# Ng splitting of the Coulomb tail and the moment conditions

The Ng splitting separates the $1/r$ tail from the Ornstein–Zernike (OZ) equation and the hypernetted-chain (HNC) closure and treats it analytically. For a binary ionic mixture, under the premises stated below, the split equations show that the charge structure factor tends to $k^2/k_D^2$ at small wave number $k$, where $k_D$ is the Debye wave number. They also yield the two Stillinger–Lovett moment conditions.

## 1. Premises and conventions

**Model.** Two species of classical ions, $i=1,2$, have charges $Z_ie>0$, mole fractions $f_i>0$ and total number density $n$. They move at temperature $T$ in a rigid uniform background that cancels their mean charge. The fluid is homogeneous and isotropic. We use SI units, $\beta=1/k_BT$ and $\langle Z^2\rangle=f_1Z_1^2+f_2Z_2^2$.

Lengths are measured in the ion-sphere radius $a=[3/(4\pi n)]^{1/3}$, so that $x=r/a$, $q=ka$, and the reduced density is $\rho=na^3=3/(4\pi)$. The pair potentials are

$$\beta v_{ij}(x)=\frac{\Gamma Z_iZ_j}{x}+\beta u_{ij}(x),\qquad \Gamma=\frac{e^2}{4\pi\varepsilon_0ak_BT}. \tag{1}$$

The repulsion $u_{ij}=u_{ji}\ge0$ may contain a hard core. Outside the core it is bounded and decays at least exponentially. The Debye wave number and its reduced form $\kappa$ are defined by

$$k_D^2=\frac{ne^2\langle Z^2\rangle}{\varepsilon_0k_BT},\qquad \kappa^2=(k_Da)^2=3\Gamma\langle Z^2\rangle. \tag{2}$$

**Transforms.** The Fourier transform of a radial function is

$$\hat F(q)=4\pi\int_0^\infty x^2F(x)\,\frac{\sin qx}{qx}\,dx. \tag{3}$$

We call $F$ *short-ranged* if $\int|F|\,d^3x$ is finite. By dominated convergence its transform is then finite and continuous at every $q$, including $q=0$.

**Correlation functions.** The pair distribution functions are $g_{ij}=1+h_{ij}$, the direct correlation functions are $c_{ij}$, and $\gamma_{ij}=h_{ij}-c_{ij}$. We form the symmetric matrices

$$H_{ij}=\rho\sqrt{f_if_j}\,\hat h_{ij},\qquad C_{ij}=\rho\sqrt{f_if_j}\,\hat c_{ij}.$$

For $q>0$ the OZ equation, which defines $c_{ij}$, reads $\mathbf H=\mathbf C+\mathbf C\mathbf H$. The matrix of partial structure factors $\mathbf S=\mathbf I+\mathbf H$ therefore obeys $(\mathbf I-\mathbf C)\mathbf S=\mathbf I$, or

$$\mathbf S=(\mathbf I-\mathbf C)^{-1}. \tag{4}$$

A closure is a second relation between $h_{ij}$ and $c_{ij}$. The HNC closure is

$$g_{ij}=\exp(-\beta v_{ij}+\gamma_{ij}). \tag{5}$$

**Decay premise.** We consider solutions in which $h_{ij}$ and $\gamma_{ij}$ are bounded, $h_{ij}\to0$ at large $x$, and $\int x^4|h_{ij}|\,d^3x$ is finite. In particular, $h_{ij}$ is short-ranged.

## 2. The Coulomb tail

Outside the core we take the logarithm of (5) and insert $\gamma_{ij}=h_{ij}-c_{ij}$:

$$c_{ij}=-\beta v_{ij}+h_{ij}-\ln(1+h_{ij}). \tag{6}$$

By Taylor's theorem $h-\ln(1+h)=O(h^2)$, which is integrable at large $x$ under the decay premise. Hence $c_{ij}$ has the tail $-\Gamma Z_iZ_j/x$, and $\gamma_{ij}$ has the opposite tail. Neither function is short-ranged. For such a tail the integrand of (3) is proportional to $\sin qx$, so an integral cut off at a finite radius oscillates as that radius grows and has no limit.

## 3. The splitting

For a chosen number $\alpha>0$ we write $v_{ij}=v^s_{ij}+v^l_{ij}$, with

$$\beta v^l_{ij}=\Gamma Z_iZ_j\frac{\operatorname{erf}(\alpha x)}{x},\qquad \beta v^s_{ij}=\Gamma Z_iZ_j\frac{\operatorname{erfc}(\alpha x)}{x}+\beta u_{ij}. \tag{7}$$

The long-range part carries the whole tail and has the finite value $2\alpha\Gamma Z_iZ_j/\sqrt\pi$ at $x=0$. The remainder $\beta v^s_{ij}$ is integrable outside the core.

To transform $v^l_{ij}$, apply the radial Laplacian:

$$\nabla^2\frac{\operatorname{erf}(\alpha x)}{x}=\frac1x\frac{d^2}{dx^2}\operatorname{erf}(\alpha x)=-4\pi\left(\frac{\alpha^2}{\pi}\right)^{3/2}e^{-\alpha^2x^2}.$$

This is Poisson's equation for a Gaussian cloud of unit charge. Since $\operatorname{erf}(\alpha x)/x$ vanishes at infinity, it is the convolution of that cloud with $1/x$. The cloud has the transform $\exp(-q^2/4\alpha^2)$, and $1/x$ has the transform $4\pi/q^2$ in the sense of distributions. The convolution theorem gives

$$\beta\hat v^l_{ij}=4\pi\Gamma Z_iZ_j\frac{E(q)}{q^2},\qquad E(q)=\exp\left(-\frac{q^2}{4\alpha^2}\right). \tag{8}$$

We now define $c^s_{ij}$ and $\gamma^s_{ij}$ by

$$c_{ij}=c^s_{ij}-\beta v^l_{ij},\qquad \gamma_{ij}=\gamma^s_{ij}+\beta v^l_{ij}. \tag{9}$$

The long-range parts cancel in the sum, so $h_{ij}=c^s_{ij}+\gamma^s_{ij}$. They also cancel in the exponent of (5), because $-\beta v_{ij}+\gamma_{ij}=-\beta v^s_{ij}+\gamma^s_{ij}$. The HNC closure becomes

$$\boxed{g_{ij}=\exp(-\beta v^s_{ij}+\gamma^s_{ij}),\qquad c^s_{ij}=g_{ij}-1-\gamma^s_{ij}.} \tag{10}$$

Both new functions are short-ranged. At large $x$, equation (6) gives $c^s_{ij}=-\beta v^s_{ij}+O(h_{ij}^2)$, which is integrable. At finite $x$, the function $c^s_{ij}=h_{ij}-\gamma_{ij}+\beta v^l_{ij}$ is a sum of bounded terms. Finally, $\gamma^s_{ij}=h_{ij}-c^s_{ij}$ is a difference of short-ranged functions.

Equation (9) is a change of variables, so the $h_{ij}$ and $c_{ij}$ of a given HNC solution do not depend on $\alpha$.

## 4. The OZ equation in short-range form

Introduce the orthonormal vectors

$$\mathbf z=\frac{1}{\sqrt{\langle Z^2\rangle}}\begin{pmatrix}\sqrt{f_1}\,Z_1\\ \sqrt{f_2}\,Z_2\end{pmatrix},\qquad \mathbf w=\frac{1}{\sqrt{\langle Z^2\rangle}}\begin{pmatrix}\sqrt{f_2}\,Z_2\\ -\sqrt{f_1}\,Z_1\end{pmatrix}.$$

A density change $\delta n_i\propto\sqrt{f_i}\,w_i$ satisfies $\sum_iZ_i\,\delta n_i=0$. Thus $\mathbf w$ describes neutral changes of composition, and $\mathbf z$ picks out the charge. Subscripts $z$ and $w$ denote components in this basis, as in $S_{zw}=\mathbf z^{\mathsf T}\mathbf S\mathbf w$. The component $S_{zz}$ is the *charge structure factor*.

With $4\pi\rho=3$, equations (2) and (8) give

$$\rho\sqrt{f_if_j}\,\beta\hat v^l_{ij}=\phi(q)\,z_iz_j,\qquad \phi(q)=\frac{\kappa^2E(q)}{q^2}.$$

Let $\mathbf C^s$ be built from $\hat c^s_{ij}$ as $\mathbf C$ is from $\hat c_{ij}$, and set $\mathbf A=\mathbf I-\mathbf C^s$. Then (4) becomes

$$\mathbf S^{-1}=\mathbf A+\phi\,\mathbf z\mathbf z^{\mathsf T}. \tag{11}$$

For $2\times2$ matrices the adjugate is a linear operation, and $\operatorname{adj}(\mathbf z\mathbf z^{\mathsf T})=\mathbf w\mathbf w^{\mathsf T}$. The right side of (11) therefore has the adjugate $\operatorname{adj}\mathbf A+\phi\,\mathbf w\mathbf w^{\mathsf T}$. Its determinant, evaluated in the basis $(\mathbf z,\mathbf w)$, is $\det\mathbf A+\phi A_{ww}$. Dividing the adjugate by the determinant and multiplying both by $q^2$ gives

$$\mathbf S=\frac{q^2\operatorname{adj}\mathbf A+\kappa^2E\,\mathbf w\mathbf w^{\mathsf T}}{q^2\det\mathbf A+\kappa^2E\,A_{ww}}. \tag{12}$$

We call $c^s$ **regular** if it meets two conditions:

- **(R1)** Each $c^s_{ij}$ is short-ranged, so that $\mathbf A(q)$ is continuous at $q=0$.
- **(R2)** $A_{ww}(0)\ne0$.

For regular $c^s$, equation (12) is finite at $q=0$. Section 3 established (R1) for HNC solutions. Given (R1), equation (11) yields $1/S_{ww}=A_{ww}-A_{zw}^2/(A_{zz}+\phi)\to A_{ww}(0)$ as $q\to0$. The decay premise keeps $S_{ww}$ bounded, so (R1) and the decay premise together imply (R2).

The HNC problem is now the search for a fixed point of the following cycle, in which the denominator of (12) is taken to be nonzero at every $q$:

1. From $\gamma^s_{ij}$, obtain $c^s_{ij}$ with (10).
2. Transform $c^s_{ij}$ with (3) and form $\mathbf A$.
3. Obtain $\mathbf S$ from (12).
4. Form $\mathbf H-\mathbf C^s=\mathbf S+\mathbf A-2\mathbf I$, whose elements are $\rho\sqrt{f_if_j}\,\hat\gamma^s_{ij}$, and transform back to a new $\gamma^s_{ij}$.

The tail enters this cycle through the known function $\kappa^2E(q)$, and no step requires a numerical transform of $1/x$.

## 5. The long-wavelength limit

Equations (11) and (12) were derived without the closure. The results of this section therefore hold for any closure that yields a regular $c^s$.

In the basis $(\mathbf z,\mathbf w)$, equation (11) reads

$$\mathbf S^{-1}=\begin{pmatrix}A_{zz}+\phi&A_{zw}\\ A_{zw}&A_{ww}\end{pmatrix}.$$

By (R1) and (R2), $A_{ww}$ is nonzero near $q=0$, and there the function

$$B(q)=A_{zz}-\frac{A_{zw}^2}{A_{ww}}$$

is continuous. The determinant of $\mathbf S^{-1}$ equals $A_{ww}(\phi+B)$, and inversion gives

$$S_{zz}=\frac{q^2}{\kappa^2E+q^2B},\qquad S_{zw}=-\frac{A_{zw}}{A_{ww}}S_{zz},\qquad S_{ww}=\frac1{A_{ww}}+\frac{A_{zw}^2}{A_{ww}^2}S_{zz}. \tag{13}$$

Insert $E=1-q^2/(4\alpha^2)+O(q^4)$ and $B=B(0)+o(1)$. The denominator of $S_{zz}$ becomes $\kappa^2+bq^2+o(q^2)$, with $b$ defined below, and expanding its reciprocal yields

$$\boxed{S_{zz}=\frac{q^2}{\kappa^2}-b\,\frac{q^4}{\kappa^4}+o(q^4),\qquad b=B(0)-\frac{\kappa^2}{4\alpha^2}.} \tag{14}$$

The leading term is $q^2/\kappa^2=k^2/k_D^2$. It contains neither $u_{ij}$, nor $\alpha$, nor the closure. The repulsion and the closure first enter through $b$. Since $b=\lim_{q\to0}(1/S_{zz}-\kappa^2/q^2)$, a given solution has the same $b$ for every choice of $\alpha$.

The partial structure factors have nonzero limits. Setting $q=0$ in (12) gives

$$\mathbf S(0)=\frac{\mathbf w\mathbf w^{\mathsf T}}{A_{ww}(0)},\qquad \mathbf S(0)\,\mathbf z=0. \tag{15}$$

Charge fluctuations thus vanish at long wavelength, while neutral fluctuations of composition remain.

Without the decay premise, (R1) alone does not ensure the limit $S_{zz}/q^2\to1/\kappa^2$. Take $A_{ww}=\lambda q^2$ and $A_{zw}=\mu$, with nonzero constants such that $\mu^2/\lambda\ne\kappa^2$, and keep $A_{zz}$ finite. Then $B$ has a pole of its own, and (13) gives $S_{zz}/q^2\to1/(\kappa^2-\mu^2/\lambda)$ in place of $1/\kappa^2$.

## 6. The moment conditions

**Zeroth moment.** By (15), $\mathbf H(0)\,\mathbf z=-\mathbf z$. Writing out row $i$ and cancelling the factor $\sqrt{f_i/\langle Z^2\rangle}$ gives the first Stillinger–Lovett condition:

$$\rho\sum_jf_jZ_j\int h_{ij}\,d^3x=-Z_i. \tag{16}$$

The background cancels the constant part of $g_{ij}$, so the left side is the net charge around an ion of species $i$, in units of $e$. Each ion is surrounded by a charge equal and opposite to its own.

**Higher moments.** Define the charge-weighted correlation function and its moments by

$$h_Z=\frac{1}{\langle Z^2\rangle}\sum_{ij}f_if_jZ_iZ_j\,h_{ij},\qquad M_m=\rho\int x^mh_Z\,d^3x.$$

Then $S_{zz}=1+\rho\hat h_Z$. The decay premise allows the series of $\sin(qx)/(qx)$ in (3) to be integrated term by term through fourth order:

$$S_{zz}=1+M_0-\frac{q^2}{3!}M_2+\frac{q^4}{5!}M_4+o(q^4).$$

Comparison with (14), power by power, gives

$$\boxed{M_0=-1,\qquad M_2=-\frac{6}{\kappa^2},\qquad M_4=-\frac{5!\,b}{\kappa^4}.} \tag{17}$$

The value of $M_2$ is the second Stillinger–Lovett condition. Equations (16) and (17) hold for the model of Section 1 under the decay premise and (R1).

**Check in closed form.** Take $u_{ij}=0$ and the Debye–Hückel closure $c_{ij}=-\beta v_{ij}$, so that $c^s_{ij}=-\beta v^s_{ij}$. Subtracting (8) from the transform of the full Coulomb potential gives

$$\mathbf A=\mathbf I+\kappa^2\,\frac{1-E}{q^2}\,\mathbf z\mathbf z^{\mathsf T}.$$

Here $A_{ww}=1$, $A_{zw}=0$ and $B(0)=1+\kappa^2/(4\alpha^2)$, so $b=1$ for every $\alpha$. Equation (13) gives $S_{zz}=q^2/(q^2+\kappa^2)$, which corresponds to $h_Z=-\Gamma\langle Z^2\rangle e^{-\kappa x}/x$. Direct integration yields $M_m=-(m+1)!/\kappa^m$, in agreement with (17).

## 7. Numerical illustration: a model Na–K alloy

We model a liquid Na–K alloy at 400 K, with Na as species 1 at a mole fraction of 0.3. The assumed parameters are a charge number of 1 for both species, a density of 15 nm$^{-3}$, and hard-core diameters of 0.32 nm for Na and 0.40 nm for K. The unlike pair is assumed to have the mean diameter, and $u_{ij}$ vanishes outside the cores. All results below belong to this model.

These inputs give $a=$ 0.252 nm, $\Gamma=$ 166, $\kappa^2=$ 498 and $1/k_D=$ 0.0113 nm. Any solution that meets the premises has $M_2=$ −0.0120. At $x=$ 4 the full potential $\beta v_{ij}$ is 41.5, whereas $\beta v^s_{ij}$ for $\alpha=$ 1.0 is 6.40 × 10⁻⁷.

We carry out steps 1 to 3 of the cycle once, starting from $\gamma^s_{ij}=0$. Equation (10) gives $c^s_{ij}=e^{-\beta v^s_{ij}}-1$. Its magnitude is at most 1 inside the core and at most $\beta v^s_{ij}$ outside, so (R1) holds. Step 2 gives

$$A_{ij}(q)=\delta_{ij}+3\sqrt{f_if_j}\int_0^\infty x^2\left(1-e^{-\beta v^s_{ij}}\right)\frac{\sin qx}{qx}\,dx.$$

Quadrature of this integral, followed by (13), (14) and (15), gives the following values for two choices of $\alpha$.

| Quantity | $\alpha=$ 1.0 | $\alpha=$ 1.5 |
|---|---|---|
| $A_{ww}(0)$ | 1.007 | 1.086 |
| $S_{12}(0)$ | -0.455 | -0.422 |
| $B(0)$ | 8.42 | 4.45 |
| $b$ | -116.1 | -50.9 |
| $\kappa^2S_{zz}/q^2$ at $q=$ 1 | 1.265198 | 1.108251 |
| $\kappa^2S_{zz}/q^2$ at $q=$ 0.1 | 1.002334 | 1.001022 |
| $\kappa^2S_{zz}/q^2$ at $q=$ 0.01 | 1.000023 | 1.000010 |

In both columns $A_{ww}(0)$ is positive, so (R2) holds. The ratio $\kappa^2S_{zz}/q^2$ approaches 1 with the leading deviation $-bq^2/\kappa^2$, while $S_{12}(0)$ is nonzero.

The figure compares the tabulated first-pass deviations $\kappa^2S_{zz}/q^2-1$ (points) with the leading term $-bq^2/\kappa^2$ from (14) (lines), for $\alpha=$ 1.0 and $\alpha=$ 1.5 at $\kappa^2=$ 498. On the logarithmic axes both lines have slope 2 and are offset only by their different values of $b$, so both deviations vanish as $q^2$. The points fall on the lines at $q=$ 0.01 and $q=$ 0.1, and lie slightly above them at $q=$ 1, where higher orders begin to contribute.

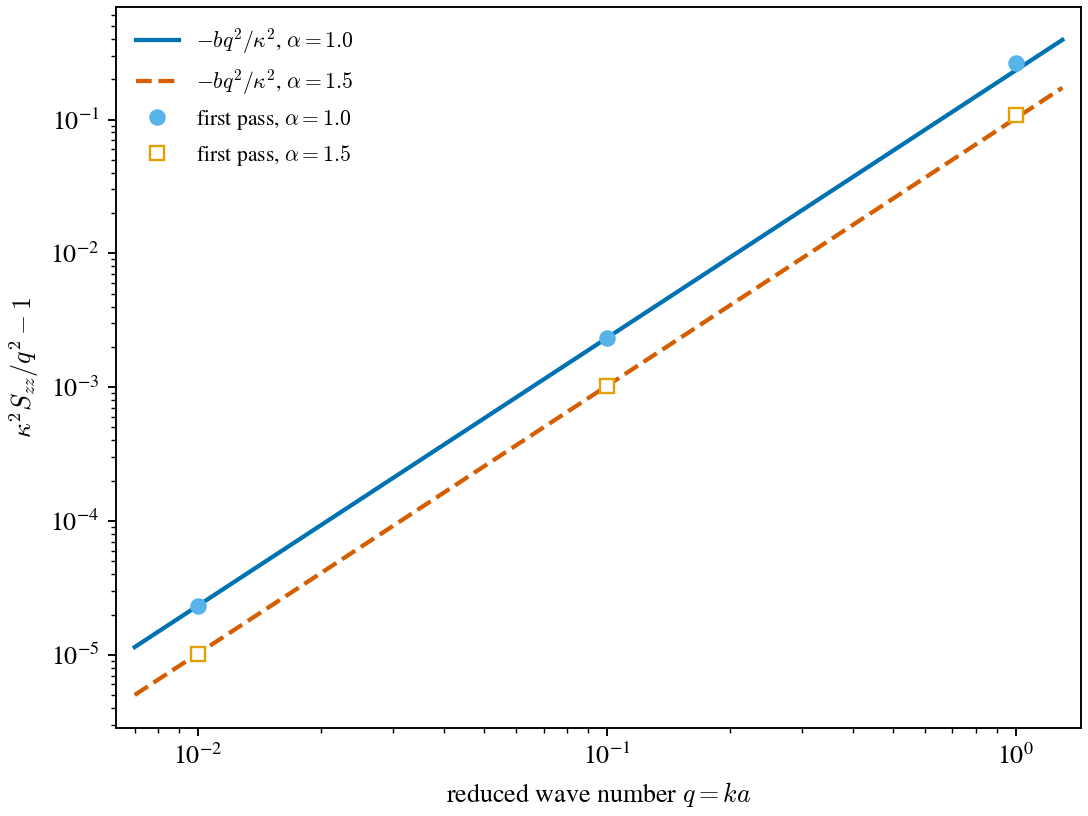

The two values of $b$ differ, so by Section 5 these two first passes cannot be the same HNC solution. Both nevertheless obey $S_{zz}\to k^2/k_D^2$. That limit follows from the splitting and the regularity of $c^s$ at each pass, and it is therefore no test of whether the cycle has converged.